\section*{Premises and notation}

I consider two species of fermions with annihilation operators $a_k$ and $b_k$, $k=1,\dots,S$, where $S$ is finite. They obey
\begin{equation}
\{a_j,a_k^\dagger\}=\{b_j,b_k^\dagger\}=\delta_{jk},
\end{equation}
and all other anticommutators vanish, including those between the two species. The normalised vacuum $|0\rangle$ is annihilated by every $a_k$ and $b_k$, and I write $n_{ak}=a_k^\dagger a_k$, $n_{bk}=b_k^\dagger b_k$. The composite boson is created by
\begin{equation}\label{eq:B}
B^\dagger=\sum_{k=1}^S\sqrt{l_k}\,a_k^\dagger b_k^\dagger ,\qquad l_k>0,\qquad \sum_k l_k=1 .
\end{equation}
Any normalised state of one $a$ and one $b$ fermion on finitely many modes can be written as $B^\dagger|0\rangle$. The singular value decomposition makes its matrix of amplitudes diagonal and non-negative by a unitary change of the modes of each species, and such a change preserves the anticommutators. I drop modes of zero weight, so $S$ counts the nonzero Schmidt coefficients $l_k$. These are the nonzero eigenvalues of the reduced density matrix $\rho$ of either fermion, whose purity is
\begin{equation}
P=\mathrm{Tr}\,\rho^2=\sum_k l_k^2 .
\end{equation}

I define the normalisation factor $\chi_N$ and the ratio $r_N$ by
\begin{equation}\label{eq:def}
\langle0|B^N B^{\dagger N}|0\rangle=N!\,\chi_N,\qquad r_N=\frac{\chi_{N+1}}{\chi_N}.
\end{equation}
An operator with $[B,B^\dagger]=1$ and $B|0\rangle=0$ would give $\chi_N=r_N=1$, so $1-r_N$ measures the departure from an elementary boson. Throughout, $N$ is an integer with $1\le N\le S$.

\section*{Three identities for symmetric polynomials}

I need the elementary symmetric polynomials
\begin{equation}
e_N=\sum_{k_1<\dots<k_N}l_{k_1}\cdots l_{k_N},
\end{equation}
with $e_0=1$, and with the value zero when the index is negative or exceeds the number of variables. A superscript $(k)$ means that $l_k$ is removed from the list, and $(jk)$ that both $l_j$ and $l_k$ are removed. The remaining weights are not renormalised.

Sorting the monomials of $e_N$ by whether they contain $l_k$ gives
\begin{equation}\label{eq:split}
e_N=e_N^{(k)}+l_k\,e_{N-1}^{(k)} .
\end{equation}
When I sum the last term over $k$, each monomial of $e_N$ appears once for each of its $N$ factors, so
\begin{equation}\label{eq:count}
\sum_k l_k\,e_{N-1}^{(k)}=N e_N .
\end{equation}
Next I multiply \eqref{eq:split} by $l_k$, sum over $k$, and use \eqref{eq:count} with $N+1$ in place of $N$:
\begin{equation}\label{eq:raise}
e_1e_N=(N+1)\,e_{N+1}+\sum_k l_k^2\,e_{N-1}^{(k)} .
\end{equation}
None of these steps uses $e_1=1$, so the three identities also hold for a list from which variables have been removed.

\section*{The commutator}

I introduce the pair operators $d_k^\dagger=a_k^\dagger b_k^\dagger$ and $d_k=b_ka_k$. Moving one pair operator past another with a different index takes four fermion exchanges, so pair operators with different indices commute. For equal indices the anticommutators give
\begin{equation}
(d_k^\dagger)^2=0,\qquad d_kd_k^\dagger=(1-n_{ak})(1-n_{bk}),\qquad d_k^\dagger d_k=n_{ak}n_{bk}.
\end{equation}
The product $n_{ak}n_{bk}$ cancels in the difference of the last two expressions, which leaves
\begin{equation}
[d_j,d_k^\dagger]=\delta_{jk}\,(1-n_{ak}-n_{bk}).
\end{equation}
I multiply by $\sqrt{l_jl_k}$, sum over both indices and use $\sum_k l_k=1$:
\begin{equation}\label{eq:comm}
[B,B^\dagger]=1-\sum_k l_k\,(n_{ak}+n_{bk}).
\end{equation}

\section*{The norm of the $N$-pair state}

In the expansion of $B^{\dagger N}$, every term with a repeated index vanishes because $(d_k^\dagger)^2=0$. The surviving terms belong to sets $K$ of $N$ distinct indices. Each set occurs in $N!$ orders, and all orders give the same operator because the $d_k^\dagger$ commute. With $l_K=\prod_{k\in K}l_k$ and $|K\rangle=\prod_{k\in K}d_k^\dagger|0\rangle$, I obtain
\begin{equation}\label{eq:expand}
B^{\dagger N}|0\rangle=N!\sum_{|K|=N}\sqrt{l_K}\,|K\rangle .
\end{equation}
Different sets give different occupation-number states, so the $|K\rangle$ are orthonormal. The squared norm is therefore $(N!)^2\sum_K l_K=(N!)^2e_N$, and comparison with \eqref{eq:def} gives
\begin{equation}\label{eq:norm}
\langle0|B^NB^{\dagger N}|0\rangle=N!\,\chi_N,\qquad \chi_N=N!\,e_N .
\end{equation}
In particular $\chi_1=1$ and $\chi_2=e_1^2-\sum_k l_k^2=1-P$. Since all weights are positive, $\chi_N>0$ for $N\le S$, while $\chi_{S+1}=0$. The ratio $r_N$ is thus defined on the whole range I consider, and so is the normalised state
\begin{equation}\label{eq:state}
|N\rangle=\frac{B^{\dagger N}|0\rangle}{\sqrt{N!\,\chi_N}}
=\frac{1}{\sqrt{e_N}}\sum_{|K|=N}\sqrt{l_K}\,|K\rangle .
\end{equation}

\section*{The ratio in terms of occupations}

In $|N\rangle$ the set $K$ has probability $l_K/e_N$. Adding the probabilities of the sets that contain $k$ gives the occupation of that mode, which is the same for both species:
\begin{equation}\label{eq:occ}
\nu_k=\langle N|n_{ak}|N\rangle=\langle N|n_{bk}|N\rangle=\frac{l_k\,e_{N-1}^{(k)}}{e_N}.
\end{equation}
By \eqref{eq:count} the occupations add up to $N$. From \eqref{eq:norm} I have $r_N=(N+1)e_{N+1}/e_N$, so dividing \eqref{eq:raise} by $e_N$ and setting $e_1=1$ yields
\begin{equation}\label{eq:ratio}
r_N=1-\sum_k l_k\,\nu_k .
\end{equation}
Hence $1-r_N$ is the probability that a mode drawn with the weights $l_k$ is already occupied in $|N\rangle$. Bounding $r_N$ amounts to bounding this overlap from both sides.

\section*{The upper bound}

I apply \eqref{eq:raise} to the list without $l_k$, whose sum is $1-l_k$, with $N-1$ in place of $N$. The sum of squared terms in that identity is non-negative, and dropping it gives
\begin{equation}
(1-l_k)\,e_{N-1}^{(k)}\ge N\,e_N^{(k)} .
\end{equation}
Inserting this into \eqref{eq:split}, I find
\begin{equation}
e_N\le\Bigl(\frac{1-l_k}{N}+l_k\Bigr)e_{N-1}^{(k)}
=\frac{1+(N-1)l_k}{N}\,e_{N-1}^{(k)} .
\end{equation}
Because $l_k^2\le P$, each weight satisfies $l_k\le\sqrt P$, and the occupation \eqref{eq:occ} obeys
\begin{equation}
\nu_k\ge\frac{N\,l_k}{1+(N-1)l_k}\ge\frac{N\,l_k}{1+(N-1)\sqrt P}.
\end{equation}
I multiply by $l_k$, sum over $k$ and use \eqref{eq:ratio}:
\begin{equation}\label{eq:upper}
r_N\le u_N\equiv1-\frac{NP}{1+(N-1)\sqrt P}\le1-P .
\end{equation}
The last inequality follows from $P\le1$, which makes the denominator at most $N$. For $2\le N\le S$ there are at least two positive weights, so $P<1$ and that inequality is strict.

\section*{The lower bound}

By \eqref{eq:ratio}, the distance of $r_N$ from $1-NP$ is $NP-\sum_k l_k\nu_k$. I set $f_k=\nu_k/l_k=e_{N-1}^{(k)}/e_N$, so that $\sum_j l_jf_j=N$. Using this sum for the factor $N$, and $\sum_j l_j=1$ in the second term, I write the distance as a double sum:
\begin{equation}
r_N-(1-NP)=\sum_j l_jf_j\sum_k l_k^2-\sum_j l_j\sum_k l_k^2f_k
=\sum_{j,k}l_j\,l_k^2\,(f_j-f_k).
\end{equation}
The terms with $j=k$ vanish. Combining the term $(j,k)$ with the term $(k,j)$ gives
\begin{equation}\label{eq:pairs}
r_N-(1-NP)=\sum_{j<k}l_jl_k\,(l_k-l_j)(f_j-f_k).
\end{equation}
To evaluate $f_j-f_k$, I apply \eqref{eq:split} to the two shortened lists:
\begin{equation}
e_{N-1}^{(j)}=e_{N-1}^{(jk)}+l_k\,e_{N-2}^{(jk)},\qquad
e_{N-1}^{(k)}=e_{N-1}^{(jk)}+l_j\,e_{N-2}^{(jk)} .
\end{equation}
Subtraction gives $f_j-f_k=(l_k-l_j)\,e_{N-2}^{(jk)}/e_N$, and \eqref{eq:pairs} becomes
\begin{equation}\label{eq:gap}
r_N=1-NP+\frac{1}{e_N}\sum_{j<k}l_jl_k\,(l_j-l_k)^2\,e_{N-2}^{(jk)} .
\end{equation}
Every term of the sum is non-negative. Together with \eqref{eq:upper}, this proves, for any pair of the form \eqref{eq:B} and $1\le N\le S$,
\begin{equation}\label{eq:bounds}
\boxed{\,1-NP\le\frac{\chi_{N+1}}{\chi_N}\le1-P\,}
\end{equation}
At $N=1$ the two bounds coincide. For $2\le N\le S$ every $e_{N-2}^{(jk)}$ is positive, so by \eqref{eq:gap} the lower bound is attained precisely when all weights are equal.

I can evaluate this flat case directly. With $l_k=1/S$ the purity is $P=1/S$, and $e_N$ consists of $\binom SN$ terms equal to $S^{-N}$, so
\begin{equation}\label{eq:flat}
\chi_N=\frac{S!}{(S-N)!\,S^N},\qquad \frac{\chi_{N+1}}{\chi_N}=1-\frac NS .
\end{equation}

\section*{Consequences for the pair mode}

The definition \eqref{eq:def} gives $\langle N|BB^\dagger|N\rangle=(N+1)\,r_N$, so $r_N$ multiplies the bosonic enhancement factor $N+1$ for adding a pair. Taking the expectation value of \eqref{eq:comm} and using \eqref{eq:occ} and \eqref{eq:ratio}, I get
\begin{equation}
\langle N|[B,B^\dagger]|N\rangle=1-2\sum_k l_k\nu_k=2r_N-1 .
\end{equation}
The difference of these two expectation values is the occupation of the pair mode:
\begin{equation}\label{eq:number}
\langle N|B^\dagger B|N\rangle=1+(N-1)\,r_N .
\end{equation}
By \eqref{eq:bounds}, the mean commutator lies between $1-2NP$ and $1-2P$. For it to be close to unity, $NP\ll1$ is therefore sufficient and $P\ll1$ is necessary.

\section*{Two pairs of the attractive Hubbard ring}

I model $^{40}$K atoms in two internal states, $\uparrow$ and $\downarrow$, as fermions on a ring with an even number $S$ of sites $x$ and periodic boundary conditions. The Hamiltonian is
\begin{equation}
H=-t\sum_{x,\sigma}\bigl(c_{x\sigma}^\dagger c_{x+1,\sigma}+\mathrm{h.c.}\bigr)-U\sum_x n_{x\uparrow}n_{x\downarrow},
\end{equation}
with $t>0$ and $U>0$. The modes $c_{q\sigma}^\dagger=S^{-1/2}\sum_x e^{iqx}c_{x\sigma}^\dagger$, where $q$ runs over the $S$ multiples of $2\pi/S$ modulo $2\pi$, have kinetic energy $\varepsilon_q=-2t\cos q$.

The first pair is the normalised $\eta$ pair,
\begin{equation}
\eta^\dagger=\frac1{\sqrt S}\sum_x(-1)^xc_{x\uparrow}^\dagger c_{x\downarrow}^\dagger
=\frac1{\sqrt S}\sum_q c_{q\uparrow}^\dagger c_{\pi-q,\downarrow}^\dagger .
\end{equation}
It commutes with the kinetic term because $\varepsilon_q+\varepsilon_{\pi-q}=0$, and it raises the number of doubly occupied sites by one. Hence $[H,\eta^\dagger]=-U\eta^\dagger$, and its states $|N\rangle$ are eigenstates of $H$ with energy $-NU$. With $a_x=c_{x\uparrow}$ and $b_x=(-1)^xc_{x\downarrow}$ it has the form \eqref{eq:B} with flat weights, so \eqref{eq:flat} applies and $1-r_N$ equals the pair filling $N/S$.

The second pair is the bound state of two atoms at zero total momentum, $\sum_q\phi_q\,c_{q\uparrow}^\dagger c_{-q\downarrow}^\dagger|0\rangle$. Writing its energy as $-W$, I have the Schr\"odinger equation
\begin{equation}
2\varepsilon_q\phi_q-\frac US\sum_{q'}\phi_{q'}=-W\phi_q ,
\end{equation}
so $\phi_q\propto(W-4t\cos q)^{-1}$. Substituting this back gives the condition on $W$:
\begin{equation}\label{eq:W}
U I_1=1,\qquad I_m=\frac1S\sum_q\frac1{(W-4t\cos q)^m}.
\end{equation}
For $W>4t$, $I_1$ decreases monotonically from infinity to zero, so there is one root in that range, and all $\phi_q$ can be taken positive. With $a_q=c_{q\uparrow}$ and $b_q=c_{-q\downarrow}$, the weights and their power sums are
\begin{equation}\label{eq:weights}
l_q=\frac{1}{S I_2\,(W-4t\cos q)^2},\qquad
p_m=\sum_q l_q^m=\frac{I_{2m}}{S^{m-1}I_2^m},\qquad P=p_2 .
\end{equation}
The amplitude for both atoms to be on a given site is $S^{-1}\sum_q\sqrt{l_q}$, so the probability that they share a site is $D=I_1^2/I_2$. For this pair I take $|N\rangle$ to be the state defined by \eqref{eq:state}, without requiring it to be an eigenstate of $H$ for $N\ge2$.

In the limit $S\to\infty$ at fixed $U/t$, the sums $I_m$ become integrals over $q$. The substitution $z=\tan(q/2)$ gives $I_1=(W^2-16t^2)^{-1/2}$, so \eqref{eq:W} yields $W=\sqrt{U^2+16t^2}$. I generate the higher moments by $I_{m+1}=-m^{-1}\partial I_m/\partial W$ and then insert this root:
\begin{equation}
I_2=\frac{W}{U^3},\qquad I_4=\frac{W(W^2+24t^2)}{U^7}.
\end{equation}
It follows that
\begin{equation}\label{eq:large}
SP\to\frac{U^2+40t^2}{U\sqrt{U^2+16t^2}},\qquad D\to\frac{U}{\sqrt{U^2+16t^2}} .
\end{equation}
Both expressions tend to one as $t/U\to0$, where the bound pair becomes an on-site pair with the purity of the flat distribution.

\section*{Numerical illustration}

I assume a model ring of $S=40$ sites with $t/h=0.5$ kHz and $U/h=2$ kHz, where $h$ is Planck's constant; the numbers below belong to this model. Solving \eqref{eq:W} on the finite ring gives $W/h=2.83$ kHz and an on-site probability $D=0.707$. The purity of the bound pair is $P=0.0619$, compared with $1/S=0.0250$ for the $\eta$ pair. The product $SP=2.475$ agrees with the value 2.475 from \eqref{eq:large}.

I obtain the $e_N$ from the power sums \eqref{eq:weights} through Newton's identities,
\begin{equation}
N e_N=\sum_{m=1}^N(-1)^{m-1}p_m\,e_{N-m},
\end{equation}
and then form $r_N=(N+1)e_{N+1}/e_N$. The table lists this ratio for the bound pair between its lower bound and the upper bound $u_N$ of \eqref{eq:upper}. The last column is the ratio for the $\eta$ pair.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $1-NP$ & $r_N$ (bound pair) & $u_N$ & $1-N/S$ ($\eta$ pair)\\
\hline
1 & 0.938 & 0.938 & 0.938 & 0.975\\
2 & 0.876 & 0.879 & 0.901 & 0.950\\
3 & 0.814 & 0.822 & 0.876 & 0.925\\
4 & 0.753 & 0.767 & 0.858 & 0.900\\
5 & 0.691 & 0.716 & 0.845 & 0.875\\
6 & 0.629 & 0.666 & 0.835 & 0.850\\
\hline
\end{tabular}
\end{center}

In every row with $N\ge2$ the ratio of the bound pair lies strictly between $1-NP$ and $u_N$, and $u_N$ lies below $1-P=0.938$. In every row the ratio is smaller than that of the $\eta$ pair. For six pairs, \eqref{eq:number} gives a pair-mode occupation of 4.33 for the bound pair and 5.25 for the $\eta$ pair, against 6 for an elementary boson.

Compared with its bounds $1-NP$ and $u_N$ in the figure, the ratio $r_N$ of the bound pair coincides with both at $N=1$ and then stays much closer to the lower one, while the $\eta$ pair lies above all three. The ring has $S=40$ sites, $t/h=0.5$ kHz and $U/h=2$ kHz, and the lines have meaning only at integer $N$. The small gap above $1-NP$, which \eqref{eq:gap} traces to the unequal weights, widens with $N$ and reaches 0.038 for six pairs.

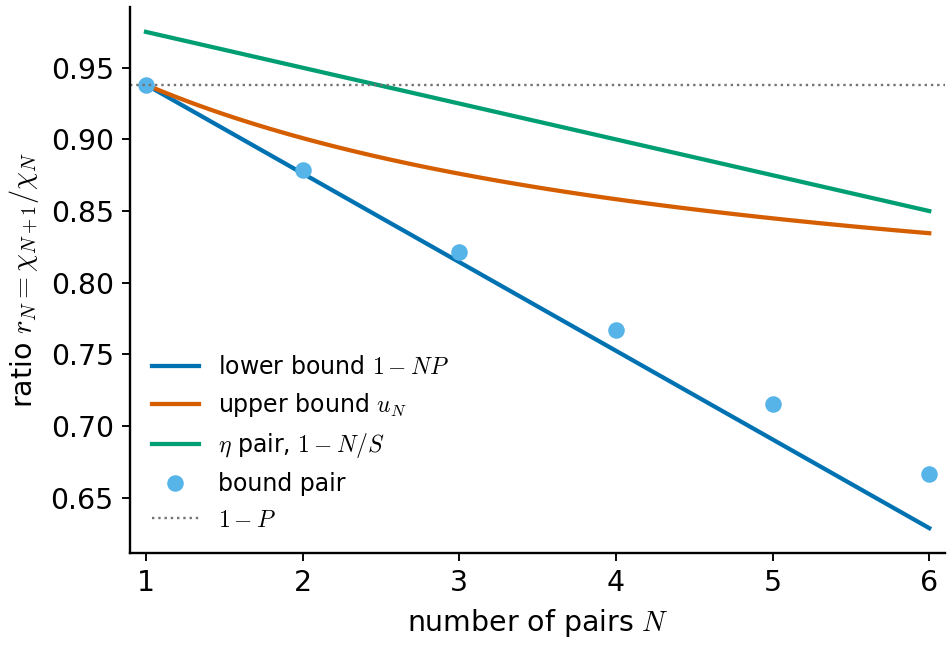

